# Office hours: how early should data reach a latch?

**Conventions.** The clock edge that ends tracking is at $t=0$. The data cross zero at the latch input a time $x$ before it, so $x>0$ means early data. The clock-to-output delay is $t_{CQ}(x)$, and the data-to-output delay is $D(x)=x+t_{CQ}(x)$. Voltages are differential, and the new bit is taken as positive.

## Problem 1. The regeneration time

**Lecturer:** Two bipolar transistors share a tail current $I_T$. Transistor 1 has its collector on node 1 and its base on node 2; transistor 2 is connected the other way round. Each node has a load resistor $R$ to the supply and a constant capacitance $C$ to ground. Collector currents are exponential in base-emitter voltage with thermal voltage $V_T=k_BT/q$, and base currents are zero. Find the equation for $v=V_1-V_2$ and its growth time near $v=0$.

### Solution

**Student:** The emitters are joined, so the currents obey $I_1/I_2=e^{(V_2-V_1)/V_T}=e^{-v/V_T}$. With $I_1+I_2=I_T$ this gives
$$I_1-I_2=-I_T\tanh\frac{v}{2V_T}.$$
Subtracting the two node equations gives
$$C\frac{dv}{dt}=I_T\tanh\frac{v}{2V_T}-\frac{v}{R}.$$
But the resistor term pulls $v$ back to zero. Why should the latch decide at all?

**Lecturer:** Compare the two terms at small $v$. To first order, $\tanh(v/2V_T)=v/2V_T$, so
$$\frac{dv}{dt}=\frac{v}{\tau},\qquad \tau=\frac{RC}{g-1},\qquad g=\frac{I_TR}{2V_T}.$$
For $g>1$ the cross-coupled pair supplies more current than the resistors remove, and $v$ grows as $e^{t/\tau}$. For $g<1$ your objection wins and $v$ decays. We take $g>1$ from here on.

## Problem 2. The delay law

**Lecturer:** While the latch tracks, its node voltage follows a ramp of slope $S>0$ that crosses zero a time $x_0$ after the data cross zero at the input. At $t=0$ the tracking pair switches off, the regenerative pair switches on, and $v$ is continuous. The output crosses its own switching level a fixed time $t_0$ after $v$ reaches a detection level $V_d$. Use the linear growth law up to $V_d$ and find $t_{CQ}(x)$.

### Solution

**Student:** The data cross zero at $t=-x$, so the node crosses zero at $t=-x+x_0$. The ramp is $v=S(t+x-x_0)$, and the clock edge catches it at
$$v(0)=S(x-x_0).$$
Regeneration then gives $v(t)=S(x-x_0)e^{t/\tau}$. Setting this equal to $V_d$ and adding $t_0$,
$$t_{CQ}(x)=t_0+\tau\ln\frac{T_s}{x-x_0},\qquad T_s=\frac{V_d}{S}.$$
I don't trust it at the ends, though. The logarithm can diverge, and it can turn negative.

**Lecturer:** Each end has a meaning. As $x$ falls towards $x_0$, the starting voltage tends to zero and the delay grows without bound: that is metastability. For $x<x_0$ the starting voltage is negative and the latch regenerates towards the opposite bit. At $x-x_0=T_s$ the ramp has already reached $V_d$ at the clock edge, so no regeneration time is left to count. The law therefore belongs to the window
$$0<x-x_0\le T_s .$$

**Student:** Then $T_s$ depends on $V_d$, which you picked by hand. Any optimum built on it would be just as arbitrary.

**Lecturer:** Move the level from $V_d$ to $V_d'$, still within the linear range. The logarithmic term gains $\tau\ln(V_d'/V_d)$. The remaining trip from the new level to the output is shorter by the same amount, so $t_0$ loses it. The sum $t_0+\tau\ln T_s$ is unchanged, and so is $t_{CQ}$ at a given $x$ inside both windows.

## Problem 3. The least data-to-output delay

**Lecturer:** Take the delay law of Problem 2 with $\tau<T_s$. Find the arrival time that minimises $D(x)$ in the window, the slope of $t_{CQ}$ there, and the least delay.

### Solution

**Student:** I would send the data as early as the window allows. The derivative
$$\frac{dt_{CQ}}{dx}=-\frac{\tau}{x-x_0}$$
is negative throughout, so the latch is fastest at $x=x_0+T_s$.

**Lecturer:** That minimises $t_{CQ}$. A signal that passes through the latch also spends the time $x$ waiting for the clock. Differentiate the sum.

**Student:**
$$\frac{dD}{dx}=1-\frac{\tau}{x-x_0},\qquad \frac{d^2D}{dx^2}=\frac{\tau}{(x-x_0)^2}>0 .$$
The first derivative vanishes at
$$x_{\rm opt}=x_0+\tau ,$$
which lies inside the window because $\tau<T_s$. The second derivative is positive throughout, so this is the minimum over the whole window. There $dt_{CQ}/dx=-1$: one picosecond of extra earliness buys, to first order, one picosecond of faster output.

Substituting $x-x_0=\tau$,
$$D_{\min}=x_0+\tau+t_0+\tau\ln\frac{T_s}{\tau}
=x_0+t_0+\tau\left[1+\ln\frac{T_s}{\tau}\right].$$
And if $\tau\ge T_s$?

**Lecturer:** Then $dD/dx<0$ at each point with $x-x_0<T_s$, and the least value in the window sits at its early end, $x=x_0+T_s$. Your first proposal is right in that case.

## Problem 4. Missing the optimum, and why it sits at one $\tau$

**Lecturer:** (a) Write $x-x_0=k\tau$ and find the excess delay $D-D_{\min}$. Decide whether late or early data cost more for the same time error. (b) Replace the linear growth by $dv/dt=f(v)$, where $f$ rises from $f(0)=0$ to $f(V_d)>S$. Find the condition for the optimum.

### Solution

**Student:** For (a),
$$D-D_{\min}=k\tau+\tau\ln\frac{T_s}{k\tau}-\tau-\tau\ln\frac{T_s}{\tau}=\tau\,(k-1-\ln k).$$
The minimum is flat, so I'd expect errors of either sign to cost the same.

**Lecturer:** Flatness settles the first order. Put $k=1-\delta$ for late data and $k=1+\delta$ for early data, with $0<\delta<1$ and both points in the window. The late cost minus the early cost is $\tau h(\delta)$, with
$$h(\delta)=\ln\frac{1+\delta}{1-\delta}-2\delta,\qquad h(0)=0,\qquad h'(\delta)=\frac{2\delta^2}{1-\delta^2}>0 .$$
So $h>0$, and late data cost more. For $\delta=\tfrac12$ the costs are 0.193 $\tau$ late and 0.0945 $\tau$ early.

**Student:** For (b), let $u=x-x_0$. The time from $v(0)=Su$ to $V_d$ is an integral:
$$D=x_0+u+t_0+\int_{Su}^{V_d}\frac{dv}{f(v)},\qquad
\frac{dD}{du}=1-\frac{S}{f(Su)} .$$
Since $f$ rises, the derivative passes from negative to positive where
$$f(v_{\rm opt})=S,\qquad v_{\rm opt}=Su_{\rm opt}.$$

**Lecturer:** Read that as a contest between two ways of raising $v$. Tracking raises it at the rate $S$, and regeneration raises it at the rate $f(v)$. The best clock edge hands over when the rates are equal. With $f=v/\tau$ the handover voltage is $S\tau$, which the ramp reaches a time $\tau$ after its zero crossing. This is the $\tau$ in $x_0+\tau$.

## Problem 5. A SiGe current-mode latch at 40 Gb/s

**Lecturer:** The latch is the master of a flip-flop in a receiver that takes one decision per bit with a full-rate clock. The slave opens at $t=0$, and $t_0$ includes its delay. Each decision returns through a feedback path of delay $t_{fb}$ and sets the data crossing for the next decision. The clock has equal half-periods. The model parameters are assumed:

| Parameter | Assumed value |
|---|---|
| Tail current $I_T$ | 2 mA |
| Load resistance $R$ | 150 Ω |
| Node capacitance $C$ | 40 fF |
| Temperature $T$ | 350 K |
| Ramp slope $S$ at the latch nodes | 5 mV/ps |
| Detection level $V_d$ | 30 mV |
| Tracking offset $x_0$ | 4 ps |
| Fixed output delay $t_0$ | 5 ps |

(a) Find the best arrival time and the least data-to-output delay. (b) Find the longest feedback delay the loop permits. (c) Check the linear growth law against the full equation of Problem 1.

### Solution

**Student:** For (a), the thermal voltage is $V_T$ = 30.2 mV, so $g$ = 4.97, which exceeds 1. Then

- $\tau=RC/(g-1)$ = 1.51 ps;
- $T_s=V_d/S$ = 6 ps, which exceeds $\tau$, so the minimum is inside the window;
- $x_{\rm opt}=x_0+\tau$ = 5.51 ps;
- $t_{CQ}(x_{\rm opt})=t_0+\tau\ln(T_s/\tau)$ = 7.08 ps;
- $D_{\min}$ = 12.6 ps.

But the master regenerates for half a clock period. Is there time to finish?

**Lecturer:** The bit period is $T_b$ = 25 ps, and half of it is 12.5 ps. The output delay $t_{CQ}(x_{\rm opt})$ is shorter than that, so the decision passes before the slave closes. The arrival time $x_{\rm opt}$ is also shorter than half a period, so the data cross zero while the master is tracking.

**Student:** For (b), a decision clocked at $t=0$ leaves at $t_{CQ}$ and arrives at $t_{CQ}+t_{fb}$. The next edge is at $T_b$. If each bit repeats the same timing, the arrival must be $x$ before that edge:
$$t_{CQ}(x)+t_{fb}+x=T_b\quad\Rightarrow\quad t_{fb}=T_b-D(x).$$
The longest permitted feedback delay is therefore $T_b-D_{\min}$ = 12.4 ps. I'd still feel safer with the data at $x_0+T_s$, where the output is quickest.

**Lecturer:** Price that choice with Problem 4. It has $k=T_s/\tau$ = 3.97, and its excess delay is $\tau(k-1-\ln k)$ = 2.41 ps. The feedback path would be left with 10 ps. The quicker output is paid for by a longer wait before the clock.

The data-to-output delay $D(x)$ turns upward for data earlier than $x_{\rm opt}$, while $t_{CQ}(x)$ keeps falling to the early end of the window. Both curves follow the linear growth law, with $\tau$ = 1.51 ps, $T_s$ = 6 ps, $x_0$ = 4 ps and $t_0$ = 5 ps held fixed. On the late side, to the left of the marked optimum, $D$ climbs more steeply than on the early side.

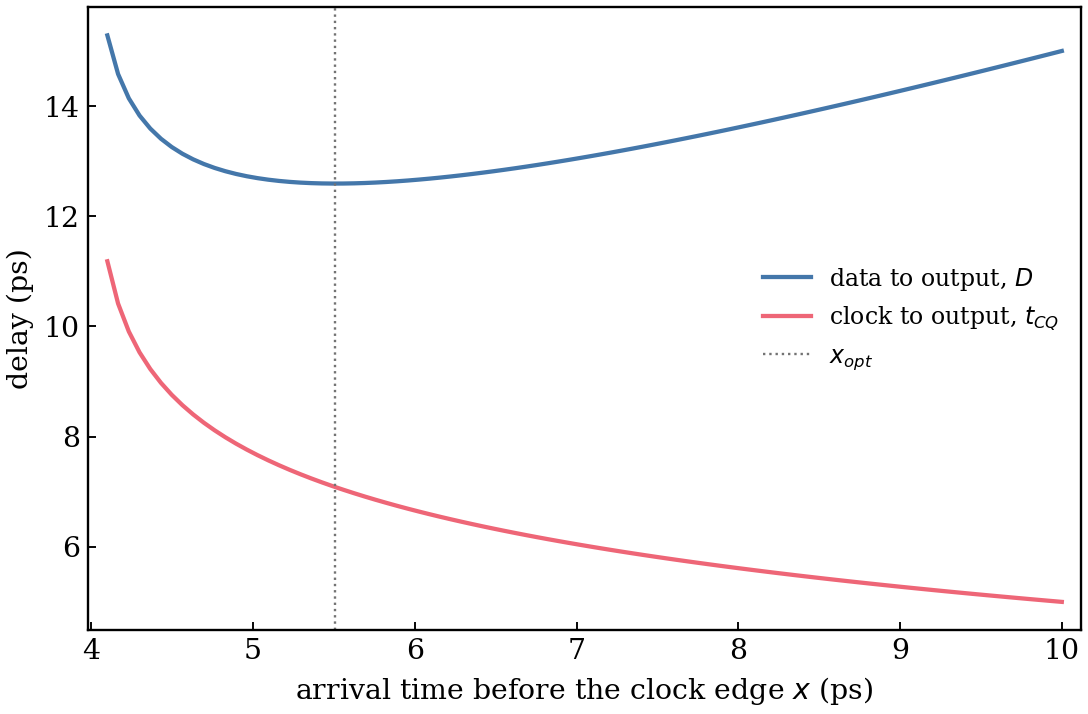

**Student:** Then (c) is my last objection. The level $V_d$ is 0.497 of $2V_T$, and there the hyperbolic tangent has begun to bend.

**Lecturer:** So use the full equation. With $y=v/2V_T$ it becomes
$$\frac{dy}{dt}=\frac{r(y)}{\tau},\qquad r(y)=\frac{g\tanh y-y}{g-1}.$$
The derivative of $r$ is positive as long as $g/\cosh^2y>1$, which holds up to $y_d=V_d/2V_T$ for these parameters. The condition $f(V_d)>S$ holds as well, so Problem 4(b) applies:
$$r(y_{\rm opt})=\frac{S\tau}{2V_T},\qquad x_{\rm opt}'=x_0+\frac{2V_Ty_{\rm opt}}{S},$$
$$D_{\min}'=x_{\rm opt}'+t_0+\tau\int_{y_{\rm opt}}^{y_d}\frac{dy}{r(y)} .$$

**Student:** The root is $y_{\rm opt}$ = 0.126. It gives $x_{\rm opt}'$ = 5.52 ps and $D_{\min}'$ = 12.7 ps. The optimum moves earlier by 0.010 ps, and the least delay rises by 0.073 ps.

**Lecturer:** Both shifts have the sign they must have. For $y>0$, $\tanh y<y$ makes $r(y)<y$, so regeneration is slower than the linear law says. The ramp must then carry $v$ further before the two rates match, and the rest of the trip takes longer. The feedback limit falls by the rise in delay, to 12.3 ps. For this model latch, the linear result places the data 5.51 ps before the clock and gives a data-to-output delay of 12.6 ps.